\section*{The quantum instanton on a parabolic barrier: H + H$_2$ at 1000 K}

\subsection*{Problem}

I model the exchange $\mathrm{H}+\mathrm{H}_2\to\mathrm{H}_2+\mathrm{H}$ in a hydrogen process gas at $T=1000$ K by motion along one coordinate $x$. The mass is the reduced mass of atom and molecule, $\mu=2m_{\mathrm H}/3$ with $m_{\mathrm H}=1.008$ amu, and the Hamiltonian is
\begin{equation}
\hat H=\frac{\hat p^2}{2\mu}+V_0-\frac12\mu\omega_b^2\hat x^2 .
\label{eq:ham}
\end{equation}
I assume a barrier height $V_0=0.40$ eV and a barrier wavenumber $\tilde\nu_b=1500$ cm$^{-1}$, with $\omega_b=2\pi c\tilde\nu_b$. Both are round model parameters, so the numbers below belong to the model and not to the real reaction.

The parabola has no reactant region, and I fix the normalisation by a further premise: the reactants are in free relative motion, with the partition function per unit length
\begin{equation}
Q_r=\left(\frac{\mu}{2\pi\hbar^2\beta}\right)^{1/2},\qquad \beta=\frac{1}{k_BT}.
\label{eq:Qr}
\end{equation}
A rate coefficient $k$ is then a flux divided by a line density and has the unit of a velocity.

I merge the two dividing surfaces of the correlation functions at the barrier top, $x=0$. With the complex time $\tau=\hbar\beta/2+it$, the propagator $\hat U=e^{-\hat H\tau/\hbar}$ and the flux operator $\hat F=[\hat p\,\delta(\hat x)+\delta(\hat x)\,\hat p]/2\mu$, the flux--flux and delta--delta correlation functions are
\begin{equation}
C_{ff}(t)=\mathrm{Tr}\bigl[\hat F\hat U^\dagger\hat F\hat U\bigr],\qquad
C_{dd}(t)=\mathrm{Tr}\bigl[\delta(\hat x)\hat U^\dagger\delta(\hat x)\hat U\bigr].
\label{eq:corr}
\end{equation}
The quantum rate coefficient follows from the Miller--Schwartz--Tromp formula for thermal reactants,
\begin{equation}
kQ_r=\int_0^\infty C_{ff}(t)\,dt .
\label{eq:mst}
\end{equation}
I define the quantum instanton (QI) approximation by two replacements in this integral. First, the ratio $C_{ff}(t)/C_{dd}(t)$ is frozen at its value at $t=0$. Second, $C_{dd}(t)$ is replaced by the Gaussian that has the same value and curvature at $t=0$.

The tasks are the following.
\begin{enumerate}
\item[(a)] Derive the QI rate formula and its energy width $\Delta H$.
\item[(b)] Find $C_{dd}$, $C_{ff}$ and $k$ for the model, with the range of temperature in which they hold.
\item[(c)] Find $\Delta H$, $k_{\mathrm{QI}}$ and $k_{\mathrm{QI}}/k$, for the barrier and for a free particle.
\item[(d)] Divide the error between the two replacements.
\item[(e)] Find the constant $\gamma$ for which the shift $\Delta H\to\Delta H+\gamma/\beta$ restores the classical limit. Evaluate the remaining error at 1000 K, and also at 400, 600 and 2000 K.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The QI formula}

Reversing $t$ exchanges $\hat U$ and $\hat U^\dagger$, so the cyclic property of the trace makes $C_{dd}$ even in $t$. Its expansion about $t=0$ therefore has no linear term, and I write the matching Gaussian as
\begin{equation}
C_{dd}(0)\,e^{-\Delta H^2t^2/\hbar^2},\qquad
\Delta H^2=-\frac{\hbar^2}{2}\,\frac{\ddot C_{dd}(0)}{C_{dd}(0)} .
\label{eq:dHdef}
\end{equation}
This equation fixes my convention for $\Delta H$, which is an energy. The first replacement turns the integrand of \eqref{eq:mst} into $C_{ff}(0)\,C_{dd}(t)/C_{dd}(0)$, and the second gives
\begin{equation}
k_{\mathrm{QI}}Q_r=C_{ff}(0)\int_0^\infty e^{-\Delta H^2t^2/\hbar^2}dt
=\frac{\sqrt\pi}{2}\,\frac{\hbar}{\Delta H}\,C_{ff}(0).
\label{eq:qi}
\end{equation}
Since $C_{ff}$ is an inverse time squared and $\hbar/\Delta H$ is a time, the right side is an inverse time. Division by $Q_r$, an inverse length, leaves a velocity.

\subsubsection*{(b) Correlation functions and quantum rate}

I need the kernel $G(x,x';\tau)=\langle x|\hat U|x'\rangle$. Because \eqref{eq:ham} is unbounded below, I define it as the solution of $-\hbar\,\partial_\tau G=\hat HG$ that tends to $\delta(x-x')$ as $\tau\to0$, continued analytically in $\tau$. Mehler's oscillator kernel at imaginary frequency is this solution:
\begin{equation}
G=\left(\frac{\mu\omega_b}{2\pi\hbar\sin\omega_b\tau}\right)^{1/2}
\exp\left\{-\frac{V_0\tau}{\hbar}
-\frac{\mu\omega_b\left[(x^2+x'^2)\cos\omega_b\tau-2xx'\right]}{2\hbar\sin\omega_b\tau}\right\}.
\label{eq:kernel}
\end{equation}
With the abbreviations $u=\hbar\beta\omega_b$ and $s=\sin(u/2)$, the sine and its squared modulus are
\begin{equation}
\sin\omega_b\tau=s\cosh\omega_bt+i\cos(u/2)\sinh\omega_bt,\qquad
|\sin\omega_b\tau|^2=s^2+\sinh^2\omega_bt .
\label{eq:sine}
\end{equation}
For $0<u<2\pi$ the real part is positive at every real $t$, so the continuation meets no singularity. At $u=2\pi$ the kernel diverges at $t=0$. All that follows is therefore restricted to
\begin{equation}
T>T_c=\frac{\hbar\omega_b}{2\pi k_B}.
\label{eq:Tc}
\end{equation}
The data give $\omega_b=0.2825$ fs$^{-1}$, $\hbar\omega_b=186.0$ meV and $k_BT=86.17$ meV. Hence $u=2.158$, $s=0.8815$ and $T_c=343$ K, and all four temperatures of the problem satisfy \eqref{eq:Tc}.

The two delta functions in \eqref{eq:corr} pick out $|G(0,0;\tau)|^2$, so
\begin{equation}
C_{dd}(t)=\frac{\mu\omega_b}{2\pi\hbar}\,
\frac{e^{-\beta V_0}}{\left(s^2+\sinh^2\omega_bt\right)^{1/2}} .
\label{eq:cdd}
\end{equation}
For the flux I use the matrix element $\langle\phi|\hat F|\psi\rangle=(\hbar/2i\mu)(\phi^*\psi'-\phi'^*\psi)$, evaluated at $x=0$. Inserting it twice in the trace produces four terms, which form two complex conjugate pairs:
\begin{equation}
C_{ff}(t)=\frac{\hbar^2}{2\mu^2}\,
\mathrm{Re}\left[G^*\,\partial_x\partial_{x'}G-(\partial_xG)^*\,\partial_{x'}G\right]_{x=x'=0}.
\label{eq:cffG}
\end{equation}
The exponent of \eqref{eq:kernel} has no term linear in the coordinates, so both first derivatives vanish at the origin. The mixed derivative there is $\mu\omega_bG/(\hbar\sin\omega_b\tau)$. Taking the real part of $1/\sin\omega_b\tau$ from \eqref{eq:sine}, I obtain
\begin{equation}
C_{ff}(t)=\frac{\hbar\omega_b}{2\mu}\,
\frac{s\cosh\omega_bt}{s^2+\sinh^2\omega_bt}\,C_{dd}(t)
=\frac{\omega_b^2e^{-\beta V_0}}{4\pi}\,
\frac{s\cosh\omega_bt}{\left(s^2+\sinh^2\omega_bt\right)^{3/2}} .
\label{eq:cff}
\end{equation}

In \eqref{eq:mst} I substitute $y=\sinh(\omega_bt)/s$ and use $\int_0^\infty(1+y^2)^{-3/2}dy=1$. The result is the initial value of the flux correlation function times a single time $t_0$:
\begin{equation}
kQ_r=C_{ff}(0)\,t_0,\qquad
C_{ff}(0)=\frac{\omega_b^2e^{-\beta V_0}}{4\pi s^2},\qquad
t_0=\frac{s}{\omega_b}.
\label{eq:area}
\end{equation}
Separating the classical transition-state rate $k_{\mathrm{cl}}$, I can write this as
\begin{equation}
k=\kappa\,k_{\mathrm{cl}},\qquad
k_{\mathrm{cl}}=\frac{e^{-\beta V_0}}{2\pi\hbar\beta\,Q_r},\qquad
\kappa=\frac{u/2}{\sin(u/2)} .
\label{eq:k}
\end{equation}
The factor $\kappa$ rises monotonically from 1 at $u\to0$ to infinity at $u\to2\pi$. Indeed, with $\theta=u/2$, the derivative $d\kappa/d\theta$ has the sign of $\sin\theta-\theta\cos\theta$, which starts at zero and has the positive slope $\theta\sin\theta$ for $0<\theta<\pi$.

I check the continuation of the kernel against Kemble's transmission probability for a parabola, $P=1/(1+e^{-z})$ with $z=2\pi(E-V_0)/\hbar\omega_b$. Its thermal average is an Euler beta integral,
\begin{equation}
\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}P\,e^{-\beta E}dE
=\frac{\omega_be^{-\beta V_0}}{4\pi^2}\int_{-\infty}^{\infty}\frac{e^{-uz/2\pi}}{1+e^{-z}}\,dz
=\frac{\omega_be^{-\beta V_0}}{4\pi s}.
\label{eq:kemble}
\end{equation}
It converges in the same range $0<u<2\pi$ and agrees with \eqref{eq:area}.

For the numbers I have $\mu=0.672$ amu, $Q_r=14.85$ nm$^{-1}$ and $e^{-\beta V_0}=0.00964$. Equation \eqref{eq:area} gives $C_{ff}(0)=78.81$ ps$^{-2}$ and $t_0=3.120$ fs, so that
\begin{equation}
k=\frac{C_{ff}(0)\,t_0}{Q_r}
=\bigl(0.2459\ \mathrm{ps^{-1}}\bigr)\big/\bigl(14.85\ \mathrm{nm^{-1}}\bigr)
=16.56\ \mathrm{m\,s^{-1}} .
\label{eq:knum}
\end{equation}
The same value follows from \eqref{eq:k} with $k_{\mathrm{cl}}=13.53$ m\,s$^{-1}$ and $\kappa=1.224$.

\subsubsection*{(c) The QI rate and its error}

Expanding \eqref{eq:cdd} for short times gives $C_{dd}(t)/C_{dd}(0)=1-t^2/2t_0^2+O(t^4)$. The curvature thus contains the same time $t_0$ as the area in \eqref{eq:area}, and \eqref{eq:dHdef} yields
\begin{equation}
\Delta H=\frac{\hbar}{\sqrt2\,t_0}
=\frac{\hbar\omega_b}{\sqrt2\,\sin(u/2)}
=\frac{\sqrt2\,\kappa}{\beta}.
\label{eq:dH}
\end{equation}
The Gaussian is then $e^{-t^2/2t_0^2}$, with area $\sqrt{\pi/2}\,t_0$ on the positive time axis, while the area under $C_{ff}(t)/C_{ff}(0)$ is $t_0$. Both $C_{ff}(0)$ and $t_0$ cancel from the quotient of \eqref{eq:qi} and \eqref{eq:area}:
\begin{equation}
\frac{k_{\mathrm{QI}}}{k}=\sqrt{\frac{\pi}{2}}=1.253\qquad(T>T_c).
\label{eq:ratio}
\end{equation}
For a parabola with both surfaces at its top, the ratio is independent of mass, height, curvature and temperature.

At 1000 K the width is $\Delta H=149.2$ meV and the Gaussian area is $\sqrt\pi\,\hbar/2\Delta H=3.910$ fs. Therefore
\begin{equation}
k_{\mathrm{QI}}
=\bigl(78.81\ \mathrm{ps^{-2}}\bigr)\bigl(3.910\ \mathrm{fs}\bigr)\big/\bigl(14.85\ \mathrm{nm^{-1}}\bigr)
=20.75\ \mathrm{m\,s^{-1}},
\label{eq:kqinum}
\end{equation}
which exceeds $k$ by 25.3\,\%.

The free particle is the case $V_0=0$, $\omega_b\to0$ at fixed $\beta$. Then $T_c\to0$ and $t_0\to\hbar\beta/2$, and \eqref{eq:cdd} and \eqref{eq:cff} become
\begin{equation}
C_{dd}(t)=\frac{\mu}{2\pi\hbar\,(t_0^2+t^2)^{1/2}},\qquad
C_{ff}(t)=\frac{t_0}{4\pi\,(t_0^2+t^2)^{3/2}} .
\label{eq:free}
\end{equation}
The integral of $C_{ff}$ is $1/4\pi t_0=1/2\pi\hbar\beta$, the classical value. The curvature of $C_{dd}$ gives $\Delta H=\sqrt2/\beta$, or 121.9 meV at 1000 K, and \eqref{eq:qi} again returns $\sqrt{\pi/2}$ times the quantum rate. The error is thus present without any barrier. It also survives the classical limit $u\to0$ of the barrier problem, where $k/k_{\mathrm{cl}}\to1$ but $k_{\mathrm{QI}}/k_{\mathrm{cl}}\to\sqrt{\pi/2}$.

The factor by which QI overestimates $k$ equals the factor by which $k_{\mathrm{cl}}$ underestimates it when $\kappa=\sqrt{\pi/2}$. Solving this numerically, I find $u=2.275$, which is $T=949$ K for the assumed barrier. Since $\kappa$ falls with rising temperature, the QI factor is the larger of the two above that temperature, and hence at 1000 K.

\subsubsection*{(d) The two replacements separately}

The first replacement alone gives a rate $k_1$ that is set by the area under \eqref{eq:cdd}. With the substitution $\sinh\omega_bt=\tan\varphi$,
\begin{equation}
\frac{k_1}{k}=\frac{1}{t_0}\int_0^\infty\frac{C_{dd}(t)}{C_{dd}(0)}\,dt
=\int_0^{\pi/2}\frac{d\varphi}{\left[1-(1-s^2)\cos^2\varphi\right]^{1/2}}
=\mathbf K(1-s^2),
\label{eq:ell}
\end{equation}
where $\mathbf K$ is the complete elliptic integral of the first kind, written as a function of the squared modulus. The last integrand is at least 1, so $k_1/k\ge\pi/2$. The second replacement multiplies $k_1$ by $\sqrt{\pi/2}\,/\,\mathbf K$, which is therefore less than 1: the two errors have opposite directions at every $T>T_c$.

At 1000 K the factors are 1.671 and 0.7499, and their product is the 1.253 of \eqref{eq:ratio}. For the free particle, $C_{dd}$ in \eqref{eq:free} decays as $1/t$. There $k_1$ diverges, and it is the Gaussian replacement that makes the QI rate finite.

\subsubsection*{(e) The shifted width}

I now put $\Delta H'=\Delta H+\gamma/\beta$ in place of $\Delta H$ in \eqref{eq:qi} and call the resulting rate $k'_{\mathrm{QI}}$. Using $t_0=\hbar\beta/2\kappa$ and $\beta\Delta H=\sqrt2\,\kappa$, I get
\begin{equation}
\frac{k'_{\mathrm{QI}}}{k}=\frac{\sqrt\pi\,\hbar}{2t_0\,\Delta H'}
=\frac{\sqrt\pi\,\kappa}{\sqrt2\,\kappa+\gamma}.
\label{eq:mod}
\end{equation}
Both the classical limit and the free particle have $\kappa=1$. Requiring the ratio to be 1 there fixes
\begin{equation}
\gamma=\sqrt\pi-\sqrt2=0.3582,\qquad
\Delta H'=\Delta H+\frac{\sqrt\pi-\sqrt2}{\beta}.
\label{eq:gamma}
\end{equation}
With this value and the expansion $\kappa=1+u^2/24+O(u^4)$, the remaining relative error is
\begin{equation}
\frac{k'_{\mathrm{QI}}}{k}-1=\frac{\gamma\,(\kappa-1)}{\sqrt2\,\kappa+\gamma}
=\left(1-\sqrt{\frac{2}{\pi}}\right)\frac{u^2}{24}+O(u^4).
\label{eq:resid}
\end{equation}
It is positive for $0<u<2\pi$, because $\kappa>1$ there. It grows on cooling, because the derivative of \eqref{eq:mod} with respect to $\kappa$ is $\sqrt\pi\,\gamma/(\sqrt2\,\kappa+\gamma)^2>0$. As $T\to T_c$ the width $\Delta H$ diverges while the shift stays finite, and the ratio returns to $\sqrt{\pi/2}$.

The temperature runs in the plot from just above $T_c=343$ K to 2000 K at fixed $\tilde\nu_b=1500$ cm$^{-1}$, and I divide the QI, shifted QI and classical rates by the quantum rate $k$, so that $V_0$ and $\mu$ cancel. The QI ratio stays at $\sqrt{\pi/2}$ throughout, whereas the shifted ratio falls from that value towards 1 on heating. The classical ratio $1/\kappa$ approaches 1 from below at high temperature and drops to zero as $T\to T_c$.

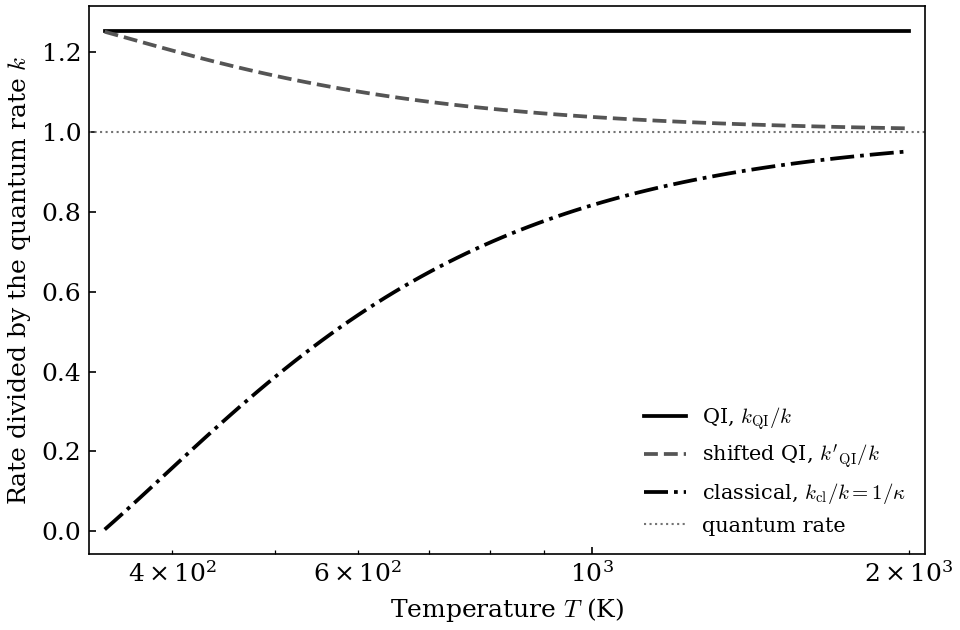

Equations \eqref{eq:k}, \eqref{eq:dH} and \eqref{eq:mod} give the following values for the assumed barrier.
\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $u$ & $\kappa$ & $\Delta H$ (meV) & $k_{\mathrm{QI}}/k$ & $k'_{\mathrm{QI}}/k$\\
\hline
400 & 5.395 & 6.282 & 306.2 & 1.253 & 1.205\\
600 & 3.597 & 1.846 & 135.0 & 1.253 & 1.102\\
1000 & 2.158 & 1.224 & 149.2 & 1.253 & 1.038\\
2000 & 1.079 & 1.050 & 256.0 & 1.253 & 1.010\\
\hline
\end{tabular}
\end{center}

At 1000 K the shift is $\gamma k_BT=30.9$ meV, so $\Delta H'=180.0$ meV and the Gaussian area shrinks to 3.240 fs. The shifted rate is
\begin{equation}
k'_{\mathrm{QI}}
=\bigl(78.81\ \mathrm{ps^{-2}}\bigr)\bigl(3.240\ \mathrm{fs}\bigr)\big/\bigl(14.85\ \mathrm{nm^{-1}}\bigr)
=17.20\ \mathrm{m\,s^{-1}} .
\label{eq:kmodnum}
\end{equation}
Measured against the model's quantum rate $k=16.56$ m\,s$^{-1}$, the shift lowers the QI error from 25.3\,\% to 3.8\,\%.